**How electrostriction narrows a 180° domain wall and raises its energy**

Across a wall between antiparallel ferroelectric domains the polarisation passes through zero, but the crystal cannot take up the strain that the local polarisation would prefer. The resulting stress changes the coefficient that sets the width and energy of the wall. This tutorial derives the new coefficient, then the wall profile and the wall energy.

**1. Premises and conventions**

The wall is a (100) plane with normal x₁, written x below. The polarisation lies along x₃ and depends on x alone: P₁ = P₂ = 0, P₃ = P(x). It runs from −Pₛ at x → −∞ to +Pₛ at x → +∞. The domains far from the wall are free of stress and electric field. There is no free charge, and flexoelectric coupling is left out.

Strains uᵢ and stresses σᵢ carry Voigt indices, with tensile stress positive and u₄ = 2u₂₃. The parent phase is cubic, and strains are measured from it. The energy density at given stress and polarisation is

G = αP²/2 + βP⁴/4 + (g₄₄/2)(dP/dx)²
  − (s₁₁/2)(σ₁² + σ₂² + σ₃²) − s₁₂(σ₁σ₂ + σ₂σ₃ + σ₃σ₁)
  − (s₄₄/2)(σ₄² + σ₅² + σ₆²) − [Q₁₁σ₃ + Q₁₂(σ₁ + σ₂)]P²,

with α < 0, β > 0 and g₄₄ > 0. The compliances s are taken at constant polarisation, and the Q are electrostrictive coefficients. Strains follow from uᵢ = −∂G/∂σᵢ.

In a stress-free uniform domain with no field, ∂G/∂P = αP + βP³ = 0. The polarised solutions satisfy

Pₛ² = −α/β.

Their strains are u₁ = u₂ = Q₁₂Pₛ² and u₃ = Q₁₁Pₛ². These depend on the square of the polarisation, so both domains have the same strain.

**2. The electric field vanishes**

The bound charge density is −∂P₃/∂x₃ = 0, because P₃ depends on x₁ alone. With no free charge, Gauss's law makes E₁ constant. The static condition curl E = 0 makes E₂ and E₃ constant as well. All three vanish in the distant domains, so E = 0 throughout the wall.

**3. Which stresses and strains are fixed**

All fields depend on x alone. Mechanical equilibrium without body forces then reads dσ₁/dx = dσ₆/dx = dσ₅/dx = 0. These three stresses vanish far away, so

σ₁ = σ₅ = σ₆ = 0 everywhere.

The strains must also derive from a continuous displacement. For fields that depend on x alone, the compatibility conditions reduce to

d²u₂/dx² = d²u₃/dx² = d²u₄/dx² = 0.

Each of these strains is therefore linear in x. Since each has the same finite value in both distant domains, it is constant:

u₂ = Q₁₂Pₛ², u₃ = Q₁₁Pₛ², u₄ = 0.

With P₂ = 0, u₄ = s₄₄σ₄, so σ₄ = 0 too. The strain u₁ is free to vary through the wall. The stresses still to be found are σ₂ and σ₃.

**4. The stress inside the wall**

Setting the strains from G equal to their fixed values gives

s₁₁σ₂ + s₁₂σ₃ + Q₁₂P² = Q₁₂Pₛ²,
s₁₂σ₂ + s₁₁σ₃ + Q₁₁P² = Q₁₁Pₛ².

Move the P² terms to the right and solve the two linear equations:

σ₂ = [(s₁₁Q₁₂ − s₁₂Q₁₁)/(s₁₁² − s₁₂²)] (Pₛ² − P²),
σ₃ = [(s₁₁Q₁₁ − s₁₂Q₁₂)/(s₁₁² − s₁₂²)] (Pₛ² − P²).

Both stresses vanish in the domains, where P² = Pₛ². The combination that acts on the polarisation is

Q₁₂σ₂ + Q₁₁σ₃ = q(Pₛ² − P²),

q = [s₁₁(Q₁₁² + Q₁₂²) − 2s₁₂Q₁₁Q₁₂]/(s₁₁² − s₁₂²).

The sign of q becomes clear when it is rewritten as

q = (Q₁₁ + Q₁₂)²/[2(s₁₁ + s₁₂)] + (Q₁₁ − Q₁₂)²/[2(s₁₁ − s₁₂)].

A stable crystal stores positive elastic energy under any σ₂ and σ₃, which requires s₁₁ + s₁₂ > 0 and s₁₁ − s₁₂ > 0. Hence q > 0 unless Q₁₁ and Q₁₂ are both zero.

**5. The renormalised equation for the polarisation**

At given stress, the field conjugate to P is E₃ = ∂G/∂P − d/dx[∂G/∂(dP/dx)]. Setting E₃ = 0 gives

g₄₄ d²P/dx² = αP + βP³ − 2P(Q₁₂σ₂ + Q₁₁σ₃).

Insert α = −βPₛ² and the stress combination from section 4:

g₄₄ d²P/dx² = −βP(Pₛ² − P²) − 2qP(Pₛ² − P²).

The two terms on the right have the same form and combine into

g₄₄ d²P/dx² = β′P(P² − Pₛ²), β′ = β + 2q.

The quadratic coefficient changes as well, from α to α′ = α − 2qPₛ² = −β′Pₛ². The ratio −α′/β′ is still Pₛ², so the polarisation of the domains is unchanged.

**6. Profile and width**

Multiply the equation by dP/dx and integrate once. Far from the wall dP/dx → 0 and P² → Pₛ², which fixes the integration constant:

(g₄₄/2)(dP/dx)² = (β′/4)(Pₛ² − P²)².

For a wall that rises from −Pₛ to +Pₛ, the positive root applies:

dP/dx = √(β′/(2g₄₄)) (Pₛ² − P²).

Separate the variables and place the origin where P = 0. The integral of dP/(Pₛ² − P²) is artanh(P/Pₛ)/Pₛ, so

P(x) = Pₛ tanh(x/δ), δ = √(2g₄₄/(β′Pₛ²)).

Here δ is the half-width parameter: P reaches Pₛ tanh 1 at x = δ.

**7. Wall energy**

The wall energy w per unit area counts stored energy, so G must first be converted to the Helmholtz density F = G + Σσᵢuᵢ. The distant domains carry no stress and add no work term. With σ₂ and σ₃ as the remaining stresses, the strain relations of section 4 turn the stress-dependent part of F into

(s₁₁/2)(σ₂² + σ₃²) + s₁₂σ₂σ₃ = (1/2)(Q₁₂σ₂ + Q₁₁σ₃)(Pₛ² − P²) = (q/2)(Pₛ² − P²)².

The Landau part, with α = −βPₛ², is

αP²/2 + βP⁴/4 = (β/4)(Pₛ² − P²)² − βPₛ⁴/4.

The last term is the energy density of the uniform domain. Subtracting it leaves the excess density

F − F(domain) = (β′/4)(Pₛ² − P²)² + (g₄₄/2)(dP/dx)².

The same β′ appears in the energy and in the equation for P. By the first integral of section 6 the two terms are equal at every x, so

w = ∫ g₄₄(dP/dx)² dx = (g₄₄Pₛ²/δ) ∫ sech⁴z dz, z = x/δ,

with both integrals from −∞ to +∞. The substitution t = tanh z turns the last integral into ∫(1 − t²)dt from −1 to 1, which is 4/3. Therefore

w = 4g₄₄Pₛ²/(3δ) = (2√2/3) √(g₄₄β′) Pₛ³.

For comparison, let δ₀ and w₀ be the results with the electrostrictive coefficients set to zero at the same α, β and g₄₄. Then

δ/δ₀ = √(β/β′), w/w₀ = √(β′/β).

Since β′ > β when q > 0, electrostriction makes the wall narrower and raises its energy by the same factor. The product wδ = 4g₄₄Pₛ²/3 does not change.

**8. Numerical illustration: a model of tetragonal PbZr₁₋ₓTiₓO₃**

Consider a model crystal that represents a ferroelectric memory material, PbZr₁₋ₓTiₓO₃ with x = 0.6. All coefficients below are assumed, so the results belong to the model:

- Pₛ = 0.6 C/m²
- β = 6 × 10⁸ J m⁵/C⁴
- g₄₄ = 2 × 10⁻¹⁰ J m³/C²
- s₁₁ = 8 × 10⁻¹² Pa⁻¹ and s₁₂ = -2.5 × 10⁻¹² Pa⁻¹
- Q₁₁ = 0.08 m⁴/C² and Q₁₂ = −0.03 m⁴/C²

**Step 1: coefficient.** The formula of section 4 gives q = 8.03 × 10⁸ J m⁵/C⁴. Hence β′ = β + 2q = 2.21 × 10⁹ J m⁵/C⁴, and β′/β = 3.68.

**Step 2: width.** The half-width parameter is δ = 0.710 nm. Without electrostriction it would be δ₀ = 1.36 nm.

**Step 3: energy.** The wall energy is w = 135 mJ/m², compared with w₀ = 70.5 mJ/m². The factor is w/w₀ = 1.92.

How can a narrower wall cost more energy? The excess density F − F(domain) is plotted for one side of the symmetric wall, with and without electrostriction at the same Pₛ, β and g₄₄. Electrostriction raises the density at the centre from 38.9 to 143 MJ/m³, which outweighs the faster decay, so the area under the curve, half the wall energy, is larger.

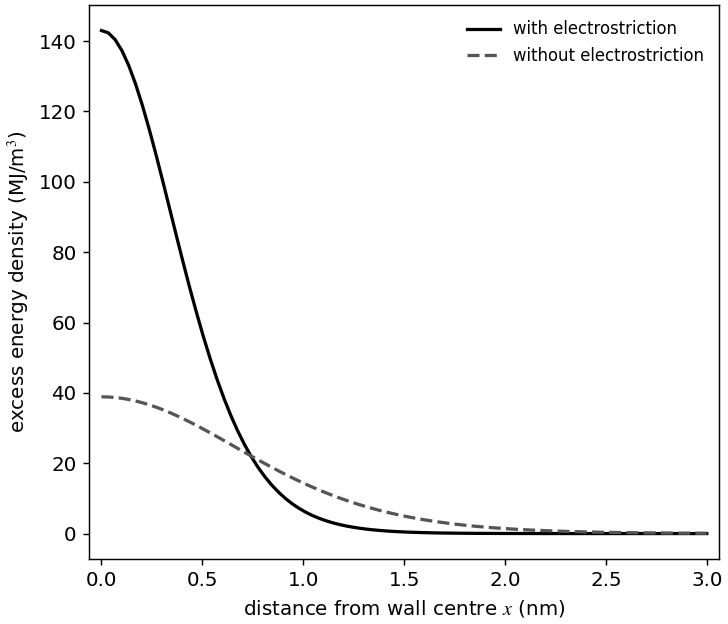

**Step 4: stress.** At the wall centre P = 0, and the formulas of section 4 give σ₂ = −0.249 GPa and σ₃ = 3.52 GPa. The stress along the polar axis is tensile: the domains on both sides hold the centre at their own elongation, although its polarisation has vanished.